# Bergman–Milton bounds for a two-phase dielectric, derived twice

## Setting, conventions and claim

I take a model film made of two phases: a gate-type oxide (phase 1) and doped semiconductor inclusions (phase 2), probed at 5 GHz. Fields vary as $e^{-i\omega t}$, so a conductivity adds a positive imaginary part to a permittivity. All permittivities are relative to $\varepsilon_0$.

My premises are these.

- The response is quasistatic: $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=0$, with $\mathbf D=\varepsilon(\mathbf r)\mathbf E$ in units of $\varepsilon_0$.
- Each phase is linear, local, isotropic and uniform, with $\varepsilon(\mathbf r)=\varepsilon_1$ or $\varepsilon_2$. The volume fractions are $f_1+f_2=1$, both nonzero.
- The structure is periodic. $\langle\cdot\rangle$ is the average over a cell, and $\chi_i$ is 1 in phase $i$ and 0 elsewhere.
- The mean field is a real unit vector $\mathbf u$, so $\mathbf E=\mathbf u+\mathbf g$, where $\mathbf g$ is the gradient of a periodic function. The effective permittivity along $\mathbf u$ is $\varepsilon_*=\mathbf u\cdot\langle\mathbf D\rangle$.
- $\varepsilon_1/\varepsilon_2$ is not real. I label the phases so that $J=\mathrm{Im}(\bar\varepsilon_1\varepsilon_2)>0$, where a bar means complex conjugate.

Define
$$s=\frac{\varepsilon_1}{\varepsilon_1-\varepsilon_2},\qquad 1-s=\frac{\varepsilon_2}{\varepsilon_2-\varepsilon_1},\qquad \mathrm{Im}\,s=\frac{J}{|\varepsilon_1-\varepsilon_2|^2}>0 .$$

**Claim, fractions known.** $\varepsilon_*$ lies in the closed lens bounded by
$$\text{arc 1: }\ \varepsilon_1\Big[1-\frac{f_2}{s-x}\Big],\quad 0\le x\le f_1;\qquad \text{arc 2: }\ \varepsilon_2\Big[1-\frac{f_1}{1-s-y}\Big],\quad 0\le y\le f_2 .$$
Both arcs run from the arithmetic mean $A=f_1\varepsilon_1+f_2\varepsilon_2$ (at $x=0$, $y=0$) to the harmonic mean $H=(f_1/\varepsilon_1+f_2/\varepsilon_2)^{-1}$ (at $x=f_1$, $y=f_2$). These vertices are the two Wiener means.

**Claim, fractions unknown.** $\varepsilon_*$ lies between the chord $\varepsilon_1\varepsilon_2$ and the arc joining $\varepsilon_1$ to $\varepsilon_2$ on the circle through $\varepsilon_1$, $\varepsilon_2$ and 0. The arc meant is the one that avoids 0.

## Derivation A: solve for the field and use its spectrum

**Step A1: the resolvent.** On square-integrable periodic vector fields I use the inner product $(\mathbf a,\mathbf b)=\langle\bar{\mathbf a}\cdot\mathbf b\rangle$. Let $\Gamma$ be the orthogonal projector onto gradients of periodic functions. Then $\Gamma\mathbf u=0$ and $\Gamma\mathbf g=\mathbf g$. The condition $\nabla\cdot\mathbf D=0$ says that $\mathbf D$ is orthogonal to every such gradient, so $\Gamma\mathbf D=0$.

Since $\varepsilon_1-\varepsilon_2=\varepsilon_1/s$, the local permittivity is $\varepsilon(\mathbf r)=\varepsilon_1(1-\chi_2/s)$. Putting this into $\Gamma\mathbf D=0$ gives
$$\mathbf g=\frac1s\,\Gamma\chi_2\mathbf E .$$
I add $\mathbf u$, multiply by $\chi_2$ and write $\boldsymbol\psi=\chi_2\mathbf E$ and $\Lambda=\chi_2\Gamma\chi_2$:
$$(s-\Lambda)\boldsymbol\psi=s\,\chi_2\mathbf u .$$
$\Lambda$ is self-adjoint with spectrum in $[0,1]$, because $0\le(\mathbf a,\Lambda\mathbf a)=\|\Gamma\chi_2\mathbf a\|^2\le\|\mathbf a\|^2$. As $s$ is not real, $s-\Lambda$ is invertible and the field exists. Therefore
$$\varepsilon_*=\varepsilon_1\Big[1-\frac{(\mathbf u,\boldsymbol\psi)}{s}\Big]=\varepsilon_1\Big[1-\big(\chi_2\mathbf u,(s-\Lambda)^{-1}\chi_2\mathbf u\big)\Big].$$

**Step A2: the measure.** The squared norm of $\chi_2\mathbf u$ is $f_2$. The spectral theorem then supplies a probability measure $\rho$ on $[0,1]$ with
$$\varepsilon_*=\varepsilon_1[1-f_2w],\qquad w=\int_0^1\frac{d\rho(x)}{s-x}.$$
The geometry enters through $f_2$ and $\rho$.

**Step A3: one sign from each phase.** For real $x$, $\mathrm{Im}\,(s-x)^{-1}=-\mathrm{Im}\,s\,/|s-x|^2$. Averaging over $\rho$ and using the Cauchy–Schwarz inequality,
$$-\mathrm{Im}\,w=\mathrm{Im}\,s\int\frac{d\rho}{|s-x|^2}\ \ge\ \mathrm{Im}\,s\,|w|^2 .$$
Here $w\neq0$, since its imaginary part is nonzero. I define a complex number $X$ by $w=1/(s-X)$. Dividing by $|w|^2$ gives $\mathrm{Im}(1/w)\ge\mathrm{Im}\,s$, hence
$$\varepsilon_*=\varepsilon_1\Big[1-\frac{f_2}{s-X}\Big],\qquad \mathrm{Im}\,X\le0. \tag{a}$$
Steps A1 and A2 hold for either labelling. Exchanging the labels turns $s$ into $1-s$, whose imaginary part is negative, so the last inequality reverses:
$$\varepsilon_*=\varepsilon_2\Big[1-\frac{f_1}{1-s-Y}\Big],\qquad \mathrm{Im}\,Y\ge0. \tag{b}$$

**Step A4: combine the signs.** Equations (a) and (b) describe the same $\varepsilon_*$. With $\varepsilon_2/\varepsilon_1=(s-1)/s$, equating them gives
$$s(s-X-f_2)(s+Y-1)=(s-1)(s-X)(s+Y-f_2).$$
The terms in $Y$ have the coefficient $s(s-X-f_2)-(s-1)(s-X)=f_1s-X$. The rest collects to $(s-1)f_2X$. So
$$Y=\frac{f_2(s-1)X}{f_1s-X}. \tag{c}$$

In the $X$ plane, the points with real $Y$ form a circle through $X=0$ (where $Y=0$), $X=f_1$ (where $Y=f_2$) and $X=f_1s$ (where $Y=\infty$). The third point is above the real axis, so these three points are not collinear. At $X=\infty$, $Y=-f_2(s-1)$ has a negative imaginary part. Hence $\mathrm{Im}\,Y\ge0$ confines $X$ to the closed disc, while $\mathrm{Im}\,X\le0$ keeps it on or below the real axis.

What remains is a circular segment $K$. Its straight side is $0\le X\le f_1$. Its curved side is the arc from 0 to $f_1$ that avoids $f_1s$, which is the arc $0\le Y\le f_2$.

The map $X\mapsto\varepsilon_*$ in (a) is a Möbius map with its pole at $X=s$, above the real axis and therefore outside $K$. It carries $K$ one to one onto a bounded region. The straight side becomes arc 1 and, by (b), the curved side becomes arc 2. This region is the lens.

**Step A5: forget the fractions.** For the chord I use
$$t=\frac{\varepsilon_*-\varepsilon_1}{\varepsilon_2-\varepsilon_1}=s\,f_2w=f_2\int\frac{s}{s-x}\,d\rho,\qquad \mathrm{Im}\,t=-f_2\,\mathrm{Im}\,s\int\frac{x\,d\rho}{|s-x|^2}\le0 .$$
Real $t$ is the line through $\varepsilon_1$ and $\varepsilon_2$. A permittivity of zero would give $t=s$, with $\mathrm{Im}\,t>0$. So $\varepsilon_*$ is on the chord line or on the side away from the origin.

For the circle I use
$$t'=\frac{1/\varepsilon_*-1/\varepsilon_1}{1/\varepsilon_2-1/\varepsilon_1}.$$
Real $t'$ is the circle through $\varepsilon_1$, $\varepsilon_2$ and 0. An infinite permittivity would give $t'=1-s$, with a negative imaginary part, so $\mathrm{Im}\,t'\ge0$ is the inside. On the two arcs of the lens I find
$$t'=\frac{f_2(s-1)}{s-1+(f_1-x)},\qquad 1-t'=\frac{f_1s}{s-(f_2-y)} .$$
Their imaginary parts are respectively non-negative for $x\le f_1$ and non-positive for $y\le f_2$. Both arcs therefore lie in the disc, and so does the lens they enclose. Disc and half-plane together give the second claim.

## Derivation B: average the field without solving for it

**Step B1: two kinds of average.** Let $\mathbf E$ be the actual field, whatever it is. In each phase I define a linear and a quadratic average,
$$p_i=\langle\chi_i\,\mathbf u\cdot\mathbf E\rangle,\qquad q_i=\langle\chi_i|\mathbf E|^2\rangle\ge0 .$$
The mean field and the mean displacement give
$$p_1+p_2=1,\qquad \varepsilon_1p_1+\varepsilon_2p_2=\varepsilon_*,$$
so
$$p_2=\frac{\varepsilon_*-\varepsilon_1}{\varepsilon_2-\varepsilon_1},\qquad p_1=\frac{\varepsilon_*-\varepsilon_2}{\varepsilon_1-\varepsilon_2}.$$

For the quadratic averages, integration by parts with $\nabla\cdot\mathbf D=0$ gives $\langle\bar{\mathbf g}\cdot\mathbf D\rangle=0$. Hence
$$\varepsilon_*=\mathbf u\cdot\langle\mathbf D\rangle=\langle\bar{\mathbf E}\cdot\mathbf D\rangle=\varepsilon_1q_1+\varepsilon_2q_2 .$$
The $q_i$ are real, so this complex equation fixes both. Multiplying by $\bar\varepsilon_1$ or $\bar\varepsilon_2$ and taking imaginary parts,
$$q_2=\frac{\mathrm{Im}(\bar\varepsilon_1\varepsilon_*)}{J},\qquad q_1=\frac{\mathrm{Im}(\bar\varepsilon_*\varepsilon_2)}{J}.$$

**Step B2: two discs.** Within one phase the Cauchy–Schwarz inequality reads $|p_i|^2\le f_iq_i$. Written out,
$$\frac{|\varepsilon_*-\varepsilon_1|^2}{|\varepsilon_2-\varepsilon_1|^2}\le\frac{f_2\,\mathrm{Im}(\bar\varepsilon_1\varepsilon_*)}{J},\qquad \frac{|\varepsilon_*-\varepsilon_2|^2}{|\varepsilon_2-\varepsilon_1|^2}\le\frac{f_1\,\mathrm{Im}(\bar\varepsilon_*\varepsilon_2)}{J}. \tag{d}$$
Each right side is linear in the real and imaginary parts of $\varepsilon_*$, so each inequality is a closed disc. I call them $D_1$ and $D_2$.

**Step B3: the rims.** I insert $\varepsilon_*=\varepsilon_1[1-f_2/(s-x)]$ with real $x$ into the first inequality. The left side is $f_2^2|s|^2/|s-x|^2$. On the right, $\mathrm{Im}(\bar\varepsilon_1\varepsilon_*)=|\varepsilon_1|^2f_2\,\mathrm{Im}\,s/|s-x|^2$ and $J=|\varepsilon_1|^2\,\mathrm{Im}\,s/|s|^2$, which gives the same value. So real $x$ traces the rim of $D_1$. It passes $A$ at $x=0$, $H$ at $x=f_1$ and $\varepsilon_1$ at $x=\infty$. Arc 1 is therefore the part of this rim from $A$ to $H$ that avoids $\varepsilon_1$. Exchanging labels, arc 2 is the part of the rim of $D_2$ from $A$ to $H$ that avoids $\varepsilon_2$.

**Step B4: the lens.** The point $1/H$ lies strictly between $1/\varepsilon_1$ and $1/\varepsilon_2$ on a straight line that misses 0. Inversion puts $H$ on the circle through $\varepsilon_1$, $\varepsilon_2$ and 0, at neither of the first two points, so $H$ is off the chord line. The line $AH$ crosses the chord at $A$, between $\varepsilon_1$ and $\varepsilon_2$, and therefore separates them. Arc 1 lies on the $\varepsilon_2$ side of this line, and arc 2 on the $\varepsilon_1$ side.

Now I take $\varepsilon_*$ in both discs.

- On the $\varepsilon_2$ side of $AH$, membership of $D_1$ puts it between the segment $AH$ and arc 1.
- On the $\varepsilon_1$ side, membership of $D_2$ puts it between $AH$ and arc 2.
- On the line itself, it is on the segment $AH$.

In each case it is in the lens.

**Step B5: forget the fractions.** The Cauchy–Schwarz inequality over the whole cell gives $\langle|\mathbf E|^2\rangle\ge1$ and $\langle|\mathbf D|^2\rangle\ge|\varepsilon_*|^2$, that is
$$q_1+q_2\ge1,\qquad |\varepsilon_1|^2q_1+|\varepsilon_2|^2q_2\ge|\varepsilon_*|^2 .$$
With $\varepsilon_*=\varepsilon_1q_1+\varepsilon_2q_2$, the first inequality is the half-plane beyond the chord, seen from the origin. The second is a disc, because the $q_i$ are linear in the parts of $\varepsilon_*$. Equality holds at $\varepsilon_*=0$, $\varepsilon_1$ and $\varepsilon_2$, so its rim is the circle of the second claim. The intersection is the region between chord and arc.

## Numbers for the model film

I assume a real permittivity of 4 for the oxide and a background value of 12 for the semiconductor. I also assume a carrier density $n$ of 3 × 10¹⁴ cm$^{-3}$, a mobility $\mu$ of 1000 cm²/(V s) and a real conductivity $qn\mu$, where $q$ is the elementary charge. Then
$$\varepsilon_2=\varepsilon_b+\frac{i\,qn\mu}{\omega\varepsilon_0}$$
has the imaginary part 17.3. The assumed semiconductor fraction is $f_2=$ 0.2.

As an interior point I take a laminate. Two kinds of column stand side by side along $\mathbf u$, each layered across $\mathbf u$ on a scale much finer than the column width. In the fine-layer limit a column with semiconductor fraction $b$ has the harmonic mean $\varepsilon_c(b)=[(1-b)/\varepsilon_1+b/\varepsilon_2]^{-1}$, and the columns average arithmetically. I assume a share 0.8 of the cross-section with $b=$ 0.1 and the rest with $b=$ 0.6, which reproduces $f_2$.

| Point | Real part | Imaginary part |
|---|---|---|
| Arithmetic mean $A$ | 5.60 | 3.46 |
| Arc 1 at $x=f_1/2$ | 5.42 | 0.555 |
| Arc 2 at $y=f_2/2$ | 5.24 | 1.99 |
| Harmonic mean $H$ | 4.86 | 0.185 |
| Column laminate | 5.17 | 0.393 |

For the laminate, (a) gives $\mathrm{Im}\,X=$ −0.0174 and (b) gives $\mathrm{Im}\,Y=$ 0.0132. The signs are the required ones, so the point is inside the lens.

The two arcs close into a lens with its tips at $H$ and $A$, and the laminate lies inside it, much nearer to arc 1 than to arc 2. The real part of $\varepsilon_*$ is plotted against its imaginary part, with the frequency fixed at 5 GHz, the semiconductor fraction at $f_2=$ 0.2 and the phase permittivities at the values above.

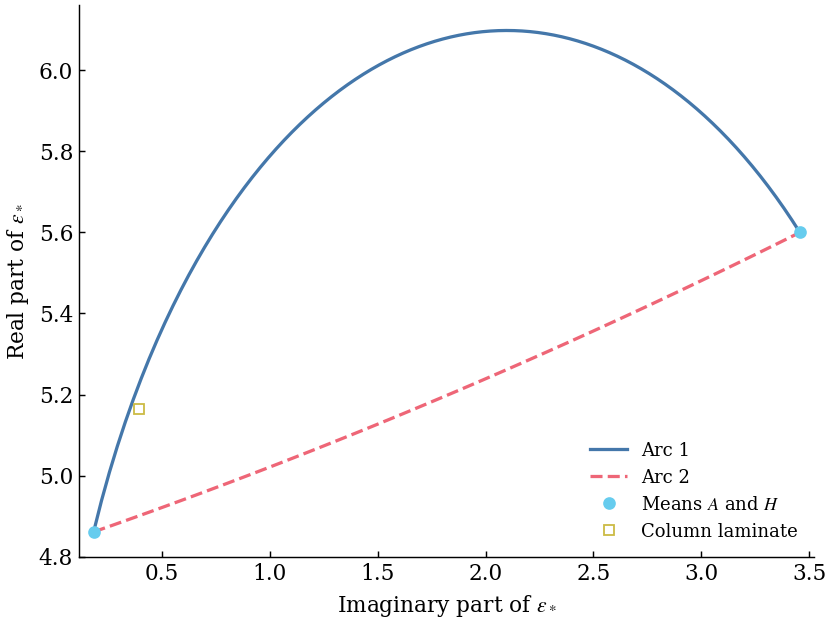

The vertices are attained. Layers parallel to $\mathbf u$ have uniform $\mathbf E$ and give $A$; layers perpendicular to $\mathbf u$ have uniform $\mathbf D$ and give $H$. At the same composition their imaginary parts differ by a factor of 18.7, so in this model the fraction alone does not fix the loss.

## What each route assumes

Both routes use all the premises listed at the start. Neither uses isotropy of the structure, so the bounds hold for each real direction $\mathbf u$. Neither uses a particular inclusion shape.

**Route A** assumes the Hilbert-space setting: an orthogonal projector onto periodic gradients and the spectral theorem for $\Lambda$. It does not assume that a field exists, since the resolvent constructs it. Because $\Lambda$ and $\chi_2\mathbf u$ contain no permittivity, the same $\rho$ serves every frequency at which the premises hold and the geometry is unchanged.

**Route B** assumes that a field with finite $\langle|\mathbf E|^2\rangle$ exists. It then needs integration by parts, the Cauchy–Schwarz inequality and plane geometry. It uses no operator spectrum and works at one frequency at a time. The non-real ratio $\varepsilon_1/\varepsilon_2$ enters where one complex equation is solved for the two real numbers $q_1$ and $q_2$; in route A it enters as $\mathrm{Im}\,s\neq0$.